# Ambipolar diffusion of a proton and its counter-ion

## Model and conventions

Electron-beam exposure writes a latent image of acid into a solvent-rich resist film. The acid is taken as fully dissociated into protons H$^+$ (charge $+e$, number density $c_H$) and tosylate anions A$^-$ (charge $-e$, number density $c_A$), with $e>0$. The film is a model medium: at rest, at uniform temperature $T$, with uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Polymer and solvent enter through $\varepsilon$ and through two constant, positive diffusivities $D_H$ and $D_A$. No other ions are present. Exposure ends at $t=0$, and no ion is created or consumed afterwards.

Each species is an ideal solute with electrochemical potential

$$\mu_i=k_BT\ln(c_i/c_r)+z_ie\phi ,\qquad z_H=+1,\quad z_A=-1,$$

where $\phi$ is the mean electrostatic potential and $c_r$ a constant reference density. By the Einstein relation, species $i$ drifts with velocity $-(D_i/k_BT)\nabla\mu_i$. With $\psi=e\phi/k_BT$, the particle fluxes take the Nernst–Planck form

$$\mathbf j_H=-D_H(\nabla c_H+c_H\nabla\psi),\qquad \mathbf j_A=-D_A(\nabla c_A-c_A\nabla\psi). \tag{1}$$

Each species is conserved, and the potential obeys Poisson's equation:

$$\partial_tc_i=-\nabla\cdot\mathbf j_i , \tag{2}$$

$$-\nabla^2\psi=\frac{e^2}{\varepsilon k_BT}\,(c_H-c_A). \tag{3}$$

Abbreviate

$$S=D_H+D_A,\qquad \beta=\frac{D_H-D_A}{S}.$$

The anion is taken to be the slower ion, so $0<\beta<1$.

**Result to be derived.** Under local electroneutrality both ions share one density $c$, which obeys

$$\partial_tc=D_a\nabla^2c,\qquad D_a=\frac{2D_HD_A}{D_H+D_A}. \tag{4}$$

Since $1-\beta=2D_A/S$ and $1+\beta=2D_H/S$, the definition of $D_a$ has the equivalent forms

$$D_a=D_H(1-\beta)=D_A(1+\beta)=\tfrac12S(1-\beta^2). \tag{5}$$

## Route 1: impose neutrality, eliminate the field

**Step 1. Constraint.** Set $c_H=c_A=c>0$ at every point and time. This constraint replaces (3). The potential becomes the unknown that keeps the two densities equal. Equations (1) and (2) give two equations for $c$ and $\psi$:

$$\partial_tc=D_H\left[\nabla^2c+\nabla\cdot(c\nabla\psi)\right],\qquad \partial_tc=D_A\left[\nabla^2c-\nabla\cdot(c\nabla\psi)\right]. \tag{6}$$

**Step 2. Elimination.** Multiply the first equation by $D_A$, the second by $D_H$, and add. The drift terms cancel:

$$(D_H+D_A)\,\partial_tc=2D_HD_A\nabla^2c .$$

This is (4). The equation is linear in $c$, although no small amplitude was assumed, and it holds in any number of dimensions.

**Step 3. Current.** Define $\chi=\psi+\beta\ln(c/c_r)$. From (1), the electric current density is

$$\mathbf J=e(\mathbf j_H-\mathbf j_A)=-e\left[(D_H-D_A)\nabla c+Sc\nabla\psi\right]=-eSc\,\nabla\chi .$$

Subtracting the two equations (6) gives $\nabla\cdot\mathbf J=0$, that is, $\nabla\cdot(c\nabla\chi)=0$.

Take a bounded, connected region whose boundary passes neither ion. The normal component of $c\nabla\chi$ then vanishes on the boundary, and the divergence theorem gives

$$\int c\,|\nabla\chi|^2\,dV=\oint\chi\,c\,\nabla\chi\cdot\mathbf n\,d\Sigma-\int\chi\,\nabla\cdot(c\nabla\chi)\,dV=0 .$$

Because $c>0$, $\nabla\chi$ vanishes throughout the region. Hence $\mathbf J=0$: the two ions have equal fluxes.

**Step 4. Field.** Uniform $\chi$ fixes the potential, up to an additive constant, and the field $\mathbf E=-\nabla\phi$:

$$\phi=-\beta\,\frac{k_BT}{e}\ln\frac{c}{c_r},\qquad \mathbf E=\beta\,\frac{k_BT}{e}\,\frac{\nabla c}{c}. \tag{7}$$

Acid-rich regions lie at lower potential. The field points up the density gradient, so it holds the protons back and drives the anions outward. Inserting (7) into (1):

$$\mathbf j_H=-D_H(1-\beta)\nabla c,\qquad \mathbf j_A=-D_A(1+\beta)\nabla c .$$

By (5), both equal $-D_a\nabla c$.

**Step 5. Origin of the factor 2.** Divide each flux in (1) by its diffusivity, set both fluxes equal to $\mathbf j$, and add:

$$\left(\frac{k_BT}{D_H}+\frac{k_BT}{D_A}\right)\mathbf j=-\nabla(2ck_BT).$$

The electric forces cancel. The friction coefficients $k_BT/D_i$ add on the left, and the osmotic pressures of the two species add on the right. The factor 2 counts the ions per acid molecule.

**Step 6. A written line.** Let the density depend on $x$ alone, with no current at infinity. Then $\nabla\cdot\mathbf J=0$ again gives $\mathbf J=0$, and (7) carries over. An initial Gaussian of peak density $c_0$ and standard deviation $\sigma_0$ evolves under (4) into

$$c(x,t)=c_0\,\frac{\sigma_0}{\sigma}\exp\left(-\frac{x^2}{2\sigma^2}\right),\qquad \sigma^2=\sigma_0^2+2D_at. \tag{8}$$

## Route 2: keep Poisson's equation, find the normal modes

**Step 1. Linearisation.** Let the two densities differ. In an unbounded medium, perturb a uniform neutral state of density $c_0$ by a grating of pitch $p$ and wavenumber $q=2\pi/p$:

$$c_H=c_0+u(t)\cos qx,\qquad c_A=c_0+v(t)\cos qx,\qquad \psi=w(t)\cos qx .$$

Take $|u|,|v|\ll c_0$ and keep terms of first order in the amplitudes. Define the inverse Debye length $\kappa$ and the scale ratio $s$ by

$$\kappa^2=\frac{2e^2c_0}{\varepsilon k_BT},\qquad s=\frac{q^2}{\kappa^2}. \tag{9}$$

Poisson's equation (3) gives

$$c_0w=\frac{u-v}{2s}. \tag{10}$$

Equations (1) and (2) give $\dot u=-D_Hq^2(u+c_0w)$ and $\dot v=-D_Aq^2(v-c_0w)$.

**Step 2. Matrix form.** Substitute (10):

$$\frac{d}{dt}\begin{pmatrix}u\\ v\end{pmatrix}=-q^2M\begin{pmatrix}u\\ v\end{pmatrix},\qquad M=\frac1{2s}\begin{pmatrix}D_H(1+2s)&-D_H\\ -D_A&D_A(1+2s)\end{pmatrix}. \tag{11}$$

An eigenvector of $M$ with eigenvalue $D$ decays as $\exp(-Dq^2t)$. Each eigenvalue is therefore the diffusivity of one mode at this wavenumber.

**Step 3. Eigenvalues.** The trace of $M$ is $S(1+2s)/2s$ and its determinant is $D_HD_A(1+s)/s$. The characteristic equation, multiplied by $s$, reads

$$sD^2-S\left(s+\tfrac12\right)D+D_HD_A(1+s)=0. \tag{12}$$

With $4D_HD_A=S^2(1-\beta^2)$, its discriminant is $\tfrac14S^2\left[1+4\beta^2s(1+s)\right]$. The roots are

$$D_\pm=\frac{S}{4s}\left[1+2s\pm\sqrt{1+4\beta^2s(1+s)}\right]. \tag{13}$$

They are real, and their sum and product are positive, so both modes decay.

**Step 4. Long waves.** For small $s$ the square root expands as

$$1+2\beta^2s+2\beta^2(1-\beta^2)s^2+O(s^3).$$

The lower root becomes

$$D_-=\tfrac12S(1-\beta^2)\left[1-\beta^2s+O(s^2)\right].$$

By (5), its limit at $s\to0$ is $D_a$. The upper root gives a rate $q^2D_+$ that exceeds, and at $s\to0$ tends to,

$$\frac1\tau=\frac{S\kappa^2}{2}=\frac{e^2c_0S}{\varepsilon k_BT}. \tag{14}$$

This is the conductivity $e^2c_0S/k_BT$ divided by $\varepsilon$, so $\tau$ is the dielectric relaxation time.

**Step 5. Error at finite wavelength.** Using $D_HD_A=SD_a/2$, rearrange (12) into

$$D_a-D=\frac{2s}{S}\,g(D),\qquad g(D)=(D_H-D)(D-D_A).$$

At $D=D_A$ the left side is positive and the right side is zero. At $D=D_a$ the left side is zero and the right side is positive. A root therefore lies between them. It is $D_-$, because $D_+>S/2>D_a$.

The parabola $g$ rises up to $D=S/2$, so

$$0<g(D_-)<g(D_a)=\beta^2D_HD_A=\tfrac12\beta^2SD_a .$$

Hence, for every $s>0$,

$$D_A<D_-<D_a,\qquad \frac{D_a-D_-}{D_a}<\beta^2s. \tag{15}$$

**Step 6. Neutrality emerges.** For the slow mode, the second row of (11) reads $D_-v=D_Av-D_A(u-v)/2s$. Thus

$$\frac{u-v}{v}=-2s\,\frac{D_--D_A}{D_A}. \tag{16}$$

By (15) and (5), $0<D_--D_A<\beta D_A$. The relative mismatch of the two amplitudes is therefore smaller in magnitude than $2\beta s$, and it vanishes as $s\to0$. The potential stays finite in that limit: (10) and (16) give $w\to-\beta v/c_0$.

**Step 7. The exposed state.** Let exposure create each proton at the position of its anion, so that $u(0)=v(0)=a$. The initial field is zero, and the initial slopes are $\dot u=-D_Hq^2a$ and $\dot v=-D_Aq^2a$. Matching a sum of the two modes to these values and slopes gives

$$\frac{u}{a}=(1-f_H)\exp(-D_-q^2t)+f_H\exp(-D_+q^2t), \tag{17}$$

and the same expression for $v/a$ with $f_A$ in place of $f_H$, where

$$f_i=\frac{D_i-D_-}{D_+-D_-}.$$

From (13), $D_+-D_->S/2s$. From (15), $|D_i-D_-|<D_H-D_A=\beta S$. Hence $|f_i|<2\beta s$ for both ions.

**Step 8. Return to real space.** Let $s\to0$ at fixed $q$ and $t$. The fast mode loses its weight and $D_-\to D_a$, so

$$u=v=a\exp(-D_aq^2t).$$

This is the solution of (4) for one Fourier component. The linearised problem is isotropic and obeys superposition. A weak image whose components all have $q\ll\kappa$ therefore obeys (4) to leading order in $s$, for both ions.

## The bound set by the anion

Either route gives $D_a=D_A(1+\beta)$. Since $0<\beta<1$,

$$D_A<D_a<2D_A,\qquad 2D_A-D_a=\frac{2D_A^2}{S}. \tag{18}$$

The upper limit is approached as $D_H/D_A\to\infty$. The electric force on an anion is $\beta$ times the force from its own density gradient, so the field cannot more than double its flux. By (8), the variance of a line grows by less than $4D_At$, however mobile the proton is. As $D_A\to0$ at fixed $D_H$, $D_a\to0$: immobile anions hold a neutral image in place.

Logarithmic differentiation of (4) gives the sensitivities

$$\frac{\partial\ln D_a}{\partial\ln D_A}=\frac{D_H}{S},\qquad \frac{\partial\ln D_a}{\partial\ln D_H}=\frac{D_A}{S}.$$

They sum to 1, and the slower ion carries the larger share.

## Numbers for a model film

Assume $D_H$ = 200 nm²/s for the proton, $D_A$ = 10 nm²/s for the tosylate ion, $\varepsilon_r$ = 20 and $c_0$ = 5 × 10¹⁸ cm⁻³. All results below belong to this model. The film is held at 350 K for 10 s.

- The mobility contrast is $\beta$ = 0.905.
- The ambipolar diffusivity is $D_a$ = 19.0 nm²/s, against the ceiling $2D_A$ = 20 nm²/s.
- Doubling $D_H$ raises $D_a$ by 2.4 %. Doubling $D_A$ raises it by 91 %.
- By (7), a tenfold drop in density raises the potential by 62.8 mV.
- The Debye length is $1/\kappa$ = 1.83 nm, and $\tau$ = 0.0317 s.

By (8), a line with $\sigma_0$ = 20 nm widens to 27.9 nm. Uncoupled protons would reach 66.3 nm and uncoupled anions 24.5 nm.

For weak gratings, (13), (15) and (17) give:

| Pitch (nm) | $s$ | $D_-$ (nm²/s) | Lower bound $D_a(1-\beta^2s)$ (nm²/s) | Fast weight $f_H$ |
|---|---|---|---|---|
| 200 | 0.00329 | 18.997 | 18.996 | 0.00564 |
| 100 | 0.0132 | 18.847 | 18.842 | 0.0222 |
| 50 | 0.0526 | 18.292 | 18.227 | 0.0838 |
| 20 | 0.329 | 15.736 | 13.918 | 0.370 |

At a pitch of 100 nm, (17) leaves $u/a$ = 0.465 and $v/a$ = 0.476 after 10 s. Equation (4) gives 0.471 for both.

## What each route assumes

### Shared premises

- The acid is monovalent and fully dissociated, so no neutral pairs carry flux.
- There are two ionic species, with no background salt, fixed charge or reaction.
- The solutes are ideal, obey the Einstein relation and interact through the mean potential.
- Each ion rubs against the stationary medium, with no cross-friction between the species.
- Temperature, permittivity and diffusivities are constant in space and time.

### Route 1

Local neutrality is a premise. The amplitude and shape of the image are arbitrary, provided $c>0$. Equation (4) needs no boundary condition for its derivation. Zero current and the field (7) need the further premise that no current crosses the boundary.

The route can be checked against the equation it dropped. Inserting (7) into (3) gives the charge imbalance needed to produce the field:

$$\delta\equiv\frac{c_H-c_A}{c}=\frac{2\beta}{\kappa^2}\,\frac{c_0}{c}\,\nabla^2\ln\frac{c}{c_r}. \tag{19}$$

Consistency requires $|\delta|\ll1$. For the Gaussian (8) at its initial width,

$$\delta=-\frac{2\beta}{\kappa^2\sigma_0^2}\exp\left(\frac{x^2}{2\sigma_0^2}\right).$$

In the model film $|\delta|$ is 0.0151 at the centre of the line and reaches 1 at $|x|$ = 57.9 nm. The neutrality premise thus fails in the dilute tails. The region beyond that distance holds 0.38 % of the acid.

### Route 2

Neutrality is a result. The premises are a weak modulation on a uniform background $c_0>0$ and an unbounded dielectric, so the faces of the film do not enter.

Equation (4) follows under the further condition $q\ll\kappa$. By (15), $D_-$ lies within a relative tolerance $\eta$ of $D_a$ whenever

$$p\ge\frac{2\pi\beta}{\kappa\sqrt\eta}.$$

For $\eta$ = 0.01, this sufficient pitch is 104 nm in the model film.

The ceiling $2D_A$ applies to the slow mode. At $t=0$ the proton amplitude falls at the rate $D_Hq^2$, and the common rate $D_-q^2$ takes over once the fast mode has decayed, on a time scale shorter than $\tau$. For $s\to\infty$, (13) gives $D_+\to D_H$ and $D_-\to D_A$: at wavelengths far below the Debye length the ions diffuse independently.

The figure compares the slow-mode diffusivity $D_-$ of (13) with the ambipolar value $D_a$ and with the lower bound from (15), the larger of $D_A$ and $D_a(1-\beta^2s)$, as the pitch varies in the model film ($D_H$ = 200 nm²/s, $D_A$ = 10 nm²/s, $1/\kappa$ = 1.83 nm). At long pitch $D_-$ approaches $D_a$ = 19.0 nm²/s, and the bound follows it closely. Around $p$ = 11.5 nm, where $q=\kappa$, it crosses over toward $D_A$, the value for an uncoupled anion.

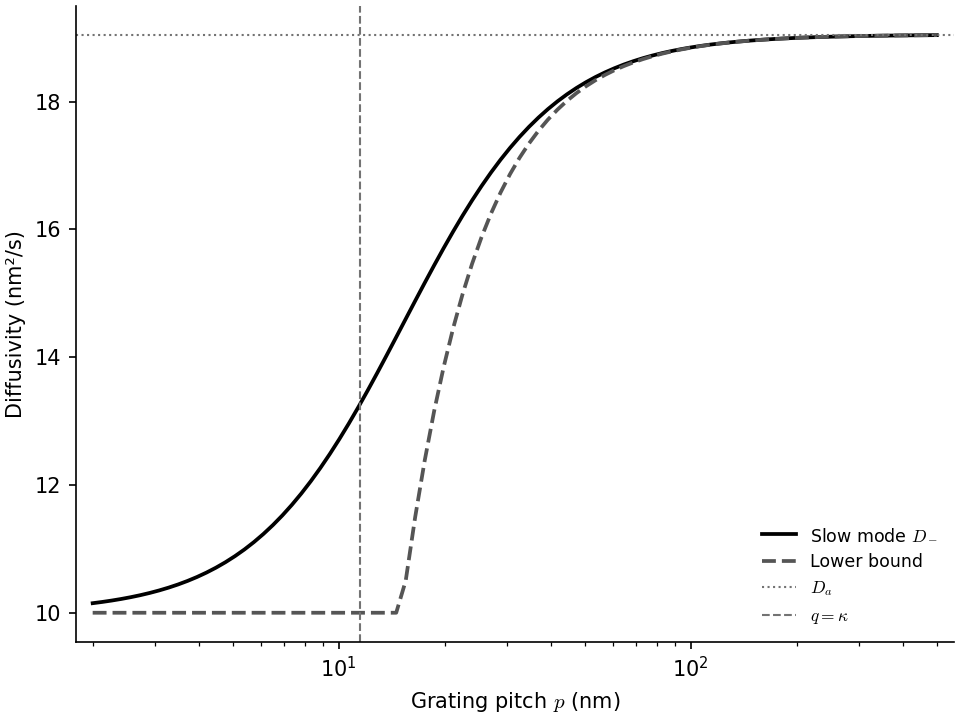

### Where both sets of premises hold

Take a weak, long-wave grating $c=c_0+v\cos qx$. To first order in $v$, (7) gives the potential amplitude $w=-\beta v/c_0$, and (19) gives $u-v=-2\beta sv$. These are the small-$s$ forms of (10) and (16) for the slow mode. In the exposed state (17), the fast mode decays relative to the slow one at the rate $(D_+-D_-)q^2>1/\tau$. Once it has decayed ($t\gg\tau$), the two routes agree to leading order in $s$ on the diffusivity, the field and the space charge.